# Exponential tails of a boron marker in irradiated germanium

## Model

A thin boron layer at $x=0$ in Ge is held at 550 °C under a constant proton flux. Premises:

- Each boron atom is either substitutional (S) or mobile (M), and atoms move independently.
- S turns into M at rate $g$; M turns back into S at rate $r$. Temperature and flux enter through these constant, uniform rates and through the diffusivity $D_m$ of M.
- Depth is unbounded. At $t=0$ all boron is substitutional at $x=0$.

Densities are per unit dose, so $\int (S+M)\,dx=1$:

$$\partial_t S=-gS+rM,\qquad \partial_t M=gS-rM+D_m\,\partial_x^2M .$$

## One flight

A flight runs from S → M to the next M → S. Let $K(x)$ be the density of its net displacement. Integrating the mobile density over the whole flight and multiplying by $r$ gives

$$K-\lambda^2K''=\delta(x),\qquad \lambda=\sqrt{D_m/r}.$$

The decaying solution is $Ae^{-|x|/\lambda}$. The slope must jump by $-1/\lambda^2$ at $x=0$, so $A=1/(2\lambda)$ and

$$K(x)=\frac{e^{-|x|/\lambda}}{2\lambda},\qquad \langle|x|\rangle=\lambda,\qquad \langle x^2\rangle=2\lambda^2 .$$

Thus $\lambda$ is the mean projected length of a flight, in the sense of the mean of $|x|$.

## Closed solution: two levels per wavenumber

Convention: $\hat f(k)=\int f(x)e^{-ikx}dx$. Put $q=k^2\lambda^2$. Since $D_mk^2=rq$,

$$\frac{d}{dt}\begin{pmatrix}\hat S\\ \hat M\end{pmatrix}=
\begin{pmatrix}-g&r\\ g&-r(1+q)\end{pmatrix}
\begin{pmatrix}\hat S\\ \hat M\end{pmatrix}.$$

With $b=g+r(1+q)$, the eigenvalues are

$$s_\pm=\tfrac12\left[-b\pm\sqrt{b^2-4grq}\right].$$

The total boron $C=S+M$ starts with $\hat C=1$ and $d\hat C/dt=-rq\hat M=0$, hence

$$\hat C(k,t)=\frac{s_+e^{s_-t}-s_-e^{s_+t}}{s_+-s_-}.$$

**Instantaneous flights.** Let $r\to\infty$ at fixed $g$ and $\lambda$. Then $s_-\to-\infty$ and $s_+\to-gq/(1+q)$, so for $t>0$

$$\hat C(k,t)=\exp\left(-\frac{gt\,q}{1+q}\right)=e^{-gt}\exp\left(gt\,\hat K\right),\qquad \hat K=\frac1{1+q}.$$

## Profile

Expanding the second exponential sorts the atoms by number of flights:

$$C=e^{-gt}\left[\delta(x)+gt\,K+\tfrac12(gt)^2\,K*K+\dots\right],\qquad
K*K=\frac{1+|x|/\lambda}{4\lambda}\,e^{-|x|/\lambda}.$$

To first order in $gt$ this gives the general statement

$$C\simeq e^{-gt}\delta(x)+gt\,\frac{e^{-|x|/\lambda}}{2\lambda}.$$

- The spike weight $e^{-gt}$ is the fraction that has never moved.
- The total weight of the first-order form is $e^{-gt}+gt=1+O((gt)^2)$.
- The two-flight term divided by the one-flight term is $gt\,(1+|x|/\lambda)/4$. The first-order tail therefore holds for $gt\to0$ at fixed $|x|/\lambda$. At fixed $gt$ the ratio grows without bound with depth.

**All flights summed.** Write $\theta=gt$ and $u=|x|/\lambda$. After $n$ flights the total mobile time, in units of $1/r$, has density $s^{n-1}e^{-s}/(n-1)!$. At given $s$ the displacement is Gaussian with variance $2\lambda^2s$. Summing over $n\ge1$ with Poisson weights $e^{-\theta}\theta^n/n!$ produces the Bessel function $I_1$. With $s=y^2$, the moved profile divided by its first-order form $\theta e^{-u}/(2\lambda)$ is

$$R(u)=\frac{2e^{-\theta}}{\sqrt\pi}\int_0^\infty
\exp\left[-\left(y-\frac{u}{2y}\right)^2\right]\frac{I_1(2\sqrt\theta\,y)}{\sqrt\theta\,y}\,dy .$$

## Variance

For instantaneous flights,

$$\langle x^2\rangle=-\left.\partial_k^2\hat C\right|_{k=0}=2\lambda^2gt\qquad\text{at all }t .$$

The effective diffusivity is $g\lambda^2$. The shape still changes: $\ln\hat C=-\theta q+\theta q^2-\dots$ gives a fourth cumulant $4!\,\theta\lambda^4$, hence an excess kurtosis

$$\frac{4!\,\theta\lambda^4}{(2\theta\lambda^2)^2}=\frac{6}{gt}.$$

It falls as $1/t$ while the variance keeps the same linear law.

**Finite flights.** The rate equations at $k=0$ give the mobile fraction

$$m(t)=\frac{g}{g+r}\left[1-e^{-(g+r)t}\right].$$

Integrating $d\langle x^2\rangle/dt=2D_m m$ with $D_m=r\lambda^2$ yields

$$\frac{\langle x^2\rangle}{2\lambda^2gt}=\rho(t)=\frac{r}{g+r}\left[1-\frac{1-e^{-(g+r)t}}{(g+r)t}\right].$$

For $(g+r)t\ll1$ this is $\rho\simeq rt/2$: the variance starts as $gr\lambda^2t^2$. The linear law at all times thus rests on the premise of instantaneous flights.

## Numbers

Assumed model parameters: $g=$ 10⁻⁴ s$^{-1}$, $\lambda=$ 10 nm, $r=$ 0.1 s$^{-1}$. The results below are the model's. Irradiation time: $t=$ 1000 s.

- Expected flights per atom: $gt=$ 0.100.
- Mobile diffusivity: $D_m=r\lambda^2=$ 10 nm$^2$/s. Effective diffusivity: $g\lambda^2=$ 0.0100 nm$^2$/s.
- Unmoved spike: 0.905 of the dose. Moved fraction: 0.0952, against $gt$ in the first-order form.
- Depth over which the first-order tail falls by a factor of ten: $\lambda\ln10=$ 23.0 nm.
- Standard deviation for instantaneous flights: 4.47 nm. Excess kurtosis: 60.

Moved profile for instantaneous flights, compared with the first-order exponential:

| Depth $u$ | $R(u)$ |
|---|---|
| 0 | 0.928 |
| 3 | 0.999 |
| 8 | 1.13 |

The exponential form lies above the full moved profile at the marker and below it at $u=8$. Multiple flights lift the far tail.

How does the exponential tail change shape as the expected number of flights grows? The plot shows the moved profile for instantaneous flights, multiplied by $\lambda/(gt)$, at three irradiation times with $g$ held fixed; the first-order form is then one straight line. At $gt=$ 0.1 the profile stays close to this line, while at larger $gt$ it becomes rounded, well below the line near the marker and above it in the far tail.

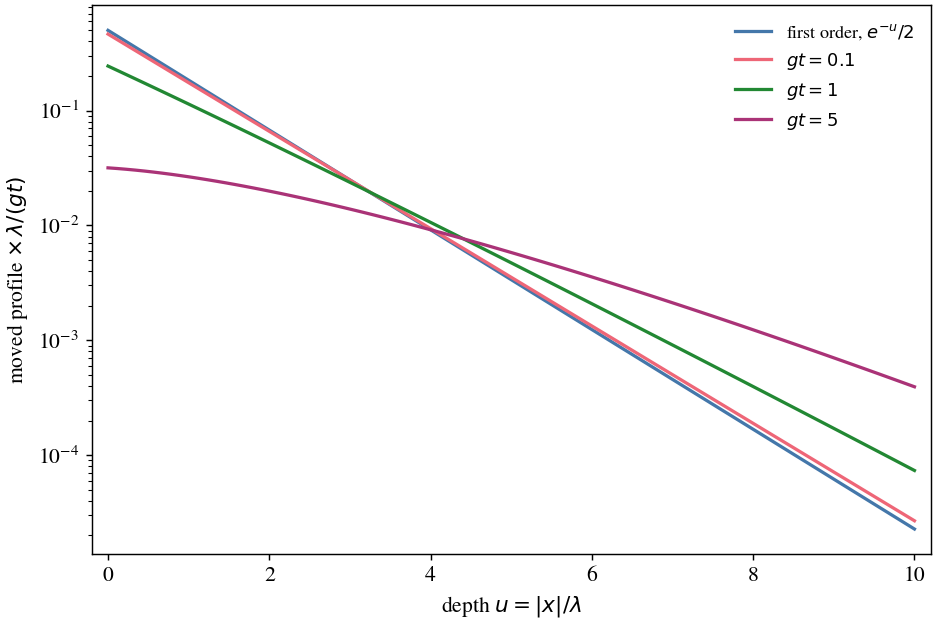

Effect of the finite flight time:

- At $k\lambda=1$ the two-level solution gives $\hat C=$ 0.95148; the instantaneous limit $e^{-gt/2}$ gives 0.95123.
- At $t=$ 1000 s the variance is $\rho=$ 0.989 times $2\lambda^2gt$.
- At $t=$ 10 s, where $rt=$ 1, it is $\rho=$ 0.368 times $2\lambda^2gt$.

## Result

| Statement | Premises |
|---|---|
| Spike $e^{-gt}$ plus exponential tail of weight $gt$ | instantaneous flights, first order in $gt$ at fixed depth |
| Variance $2\lambda^2gt$ at all times | instantaneous flights, any $gt$ |
| Variance $2\lambda^2gt\,\rho(t)$ | finite $r$, any $gt$ |